## Appendix: Inferring the coupling of a displaced oscillator from emission lines

### Model and conventions

A nitrogen-vacancy centre in diamond is modelled by two electronic states coupled to one harmonic mode of effective mass $M$. The angular frequency $\omega$ is the same in both states. The lower state has its minimum at $x=0$, the upper at $x=d>0$. The vibrational level is $m$ in the upper state and $n$ in the lower. The Huang-Rhys factor $S$ and the reorganisation energy $\lambda$ are

$$S=\frac{M\omega d^2}{2\hbar},\qquad \lambda=\tfrac12M\omega^2d^2=S\hbar\omega .$$

The electronic transition dipole is taken as independent of $x$, and the refractive index as constant across the band. The photon count in a line, corrected for detector response and divided by the cube of the photon energy, is then proportional to the Franck-Condon factor $F_{mn}$, the squared overlap of the two vibrational states.

### The Franck-Condon factors

With $a$ the lowering operator of the lower oscillator, the upper levels are $D|m\rangle$, where

$$D=e^{-ipd/\hbar}=e^{\sqrt S(a^\dagger-a)}=e^{-S/2}e^{\sqrt S a^\dagger}e^{-\sqrt S a}.$$

Expanding both exponentials gives, for $n\ge m$,

$$\langle n|D|m\rangle=e^{-S/2}S^{(n-m)/2}\sqrt{\frac{m!}{n!}}\sum_{k=0}^{m}\frac{(-S)^k}{k!}\binom{n}{m-k}.$$

The sum is the associated Laguerre polynomial $L_m^{(n-m)}(S)$, so

$$F_{mn}=e^{-S}S^{n-m}\frac{m!}{n!}\left[L_m^{(n-m)}(S)\right]^2 .$$

The two cases needed below are

$$F_{0n}=e^{-S}\frac{S^n}{n!},\qquad F_{1n}=e^{-S}\frac{S^{n-1}}{n!}(n-S)^2 .$$

Since $D^\dagger aD=a+\sqrt S$, the mean of $n$ weighted by $F_{mn}$ is $m+S$. With these weights the mean gain is $S$ quanta for every $m$, an energy $\lambda$.

### Data and task

The following readings were made for this exercise and rounded as data are. In the first run, the upper state is in level $m=0$. The reduced areas $A_n$ have an arbitrary common scale. The positions $D_n$ are photon energies counted downwards from a fixed spectrometer mark.

| $n$ | $A_n$ | $D_n$ (meV) |
|---|---|---|
| 0 | 50.9 | 12.3 |
| 1 | 175 | 76.8 |
| 2 | 316 | 142.4 |
| 3 | 362 | 206.9 |
| 4 | 325 | 272.5 |
| 5 | 224 | 336.8 |
| 6 | 134 | 402.2 |

In the second run, the upper state is in level $m=1$. Two reduced areas, on a scale of their own, are $B_3=$ 40.1 and $B_4=$ 29.8.

Each area has an independent relative standard error $\varepsilon=$ 0.02, and each position an independent standard error $\sigma_D=$ 0.5 meV. Find $S$, $\hbar\omega$, $\lambda$ and $d$ with their standard errors. Errors are carried to first order throughout.

### Step 1: the ladder from level 0

The first run obeys

$$y_n\equiv\ln(n!\,A_n)=\text{const}+n\ln S,\qquad D_n=D_0+n\hbar\omega .$$

Both are straight lines in $n$. For seven points of equal error, the least-squares slope of any such $y_n$ is

$$b[y]=\frac{3(y_6-y_0)+2(y_5-y_1)+(y_4-y_2)}{28},$$

and its standard error is that of one point divided by $\sqrt{28}$. The unknown scale of the areas and the position of the mark cancel in the differences. Because $\delta y_n=\delta A_n/A_n$,

$$S_c=e^{b[y]},\quad \sigma_c=\frac{S_c\,\varepsilon}{\sqrt{28}},\qquad \hbar\omega=b[D],\quad \sigma_{\hbar\omega}=\frac{\sigma_D}{\sqrt{28}} .$$

The data give $S_c=$ 3.518 ± 0.013 and $\hbar\omega=$ 64.99 ± 0.09 meV.

### Step 2: the ratio from level 1

The second run gives

$$r=\frac{B_3}{B_4}=\frac{F_{13}}{F_{14}}=\frac4S\left(\frac{S-3}{4-S}\right)^2 ,$$

whose logarithmic derivative is

$$G(S)=\frac{d\ln r}{dS}=\frac{2}{(S-3)(4-S)}-\frac1S .$$

$G$ is negative for $0<S<3$ and for $S>4$, and positive for $3<S<4$. In each interval $r$ runs monotonically between zero and infinity, so one measured ratio has three solutions: 1.22, 3.52 and 6.23. The first and last lie more than ten $\sigma_c$ from $S_c$. The ladder thus selects the middle one, $S_h$.

Step 2 is plotted here for $m=1$ with the ratio in the form $r/(1+r)=F_{13}/(F_{13}+F_{14})$, which increases with $r$ and stays between 0 and 1. The curve meets the measured share, 0.574, at three values of $S$, and the ladder value $S_c$ picks out the crossing on the steep branch between $S=3$ and $S=4$.

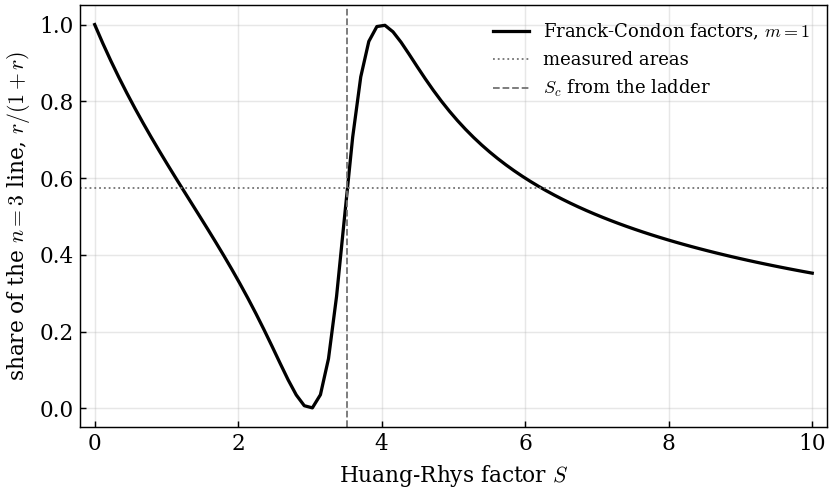

The two areas have independent errors, so $\ln r$ has standard error $\sqrt2\,\varepsilon$, and

$$\sigma_h=\frac{\sqrt2\,\varepsilon}{G(S_h)} .$$

The result is $S_h=$ 3.5212 ± 0.0037. Two lines from level 1 fix $S$ more tightly than seven lines from level 0, by a factor $\sigma_c/\sigma_h=$ 3.6. The reason is the pair of zeros: $F_{13}$ vanishes at $S=3$ and $F_{14}$ at $S=4$, so the ratio sweeps its whole range while $S$ changes by one. Between the zeros $(S-3)(4-S)\le\frac14$ and $1/S<\frac13$, hence $G>\frac{23}{3}$. The ratio alone, however, can't tell which interval applies.

### Step 3: a test for tilted calibration

Suppose an uncorrected detector response multiplies every area by $e^{\kappa n}$, with the same small $\kappa$ in both runs. Then $\ln S_c$ shifts by $\kappa$ and $\ln r$ by $-\kappa$. The two estimates move in opposite directions:

$$\delta S_c=\kappa S,\qquad \delta S_h=-\frac{\kappa}{G},\qquad \kappa=\frac{S_c-S_h}{S+1/G}.$$

With $S$ and $G$ evaluated at $S_h$, the data give $\kappa=$ -0.0008 ± 0.0038. This agrees with zero within one standard error, and the two estimates may be combined with $\kappa=0$.

### Step 4: combined parameters

Weighting by inverse variances gives

$$S=\frac{S_c/\sigma_c^2+S_h/\sigma_h^2}{1/\sigma_c^2+1/\sigma_h^2},\qquad \sigma_S=\left(\frac1{\sigma_c^2}+\frac1{\sigma_h^2}\right)^{-1/2}.$$

The displacement follows from $d=\sqrt{2\hbar S/(M\omega)}$. The data determine the product $Md^2$ but not its factors, so an effective mass $M=$ 12 amu is assumed. Errors in $S$ come from areas and errors in $\hbar\omega$ from positions, and these are independent. With $M$ held fixed,

$$\frac{\sigma_\lambda}{\lambda}=\sqrt{\left(\frac{\sigma_S}{S}\right)^2+\left(\frac{\sigma_{\hbar\omega}}{\hbar\omega}\right)^2},\qquad \frac{\sigma_d}{d}=\frac12\,\frac{\sigma_\lambda}{\lambda}.$$

| Parameter | Value | Standard error |
|---|---|---|
| $S$ | 3.5210 | 0.0035 |
| $\hbar\omega$ (meV) | 64.99 | 0.09 |
| $\lambda$ (meV) | 228.8 | 0.4 |
| $d$ (pm), for the assumed $M$ | 19.43 | 0.02 |

### A biased shortcut

Since $F_{00}=e^{-S}$, one might take $S'=\ln(\sum_n A_n/A_0)$ from the tabulated lines. The sum stops at $n=6$, so even error-free areas give

$$S'=S+\ln\sum_{n=0}^{6}e^{-S}\frac{S^n}{n!}<S .$$

At the inferred $S$ the bias is −0.069, larger in magnitude than $\sigma_S$. The data give $S'=$ 3.44. The slope in step 1 is free of this bias, because it compares recorded lines with one another and needs no complete sum.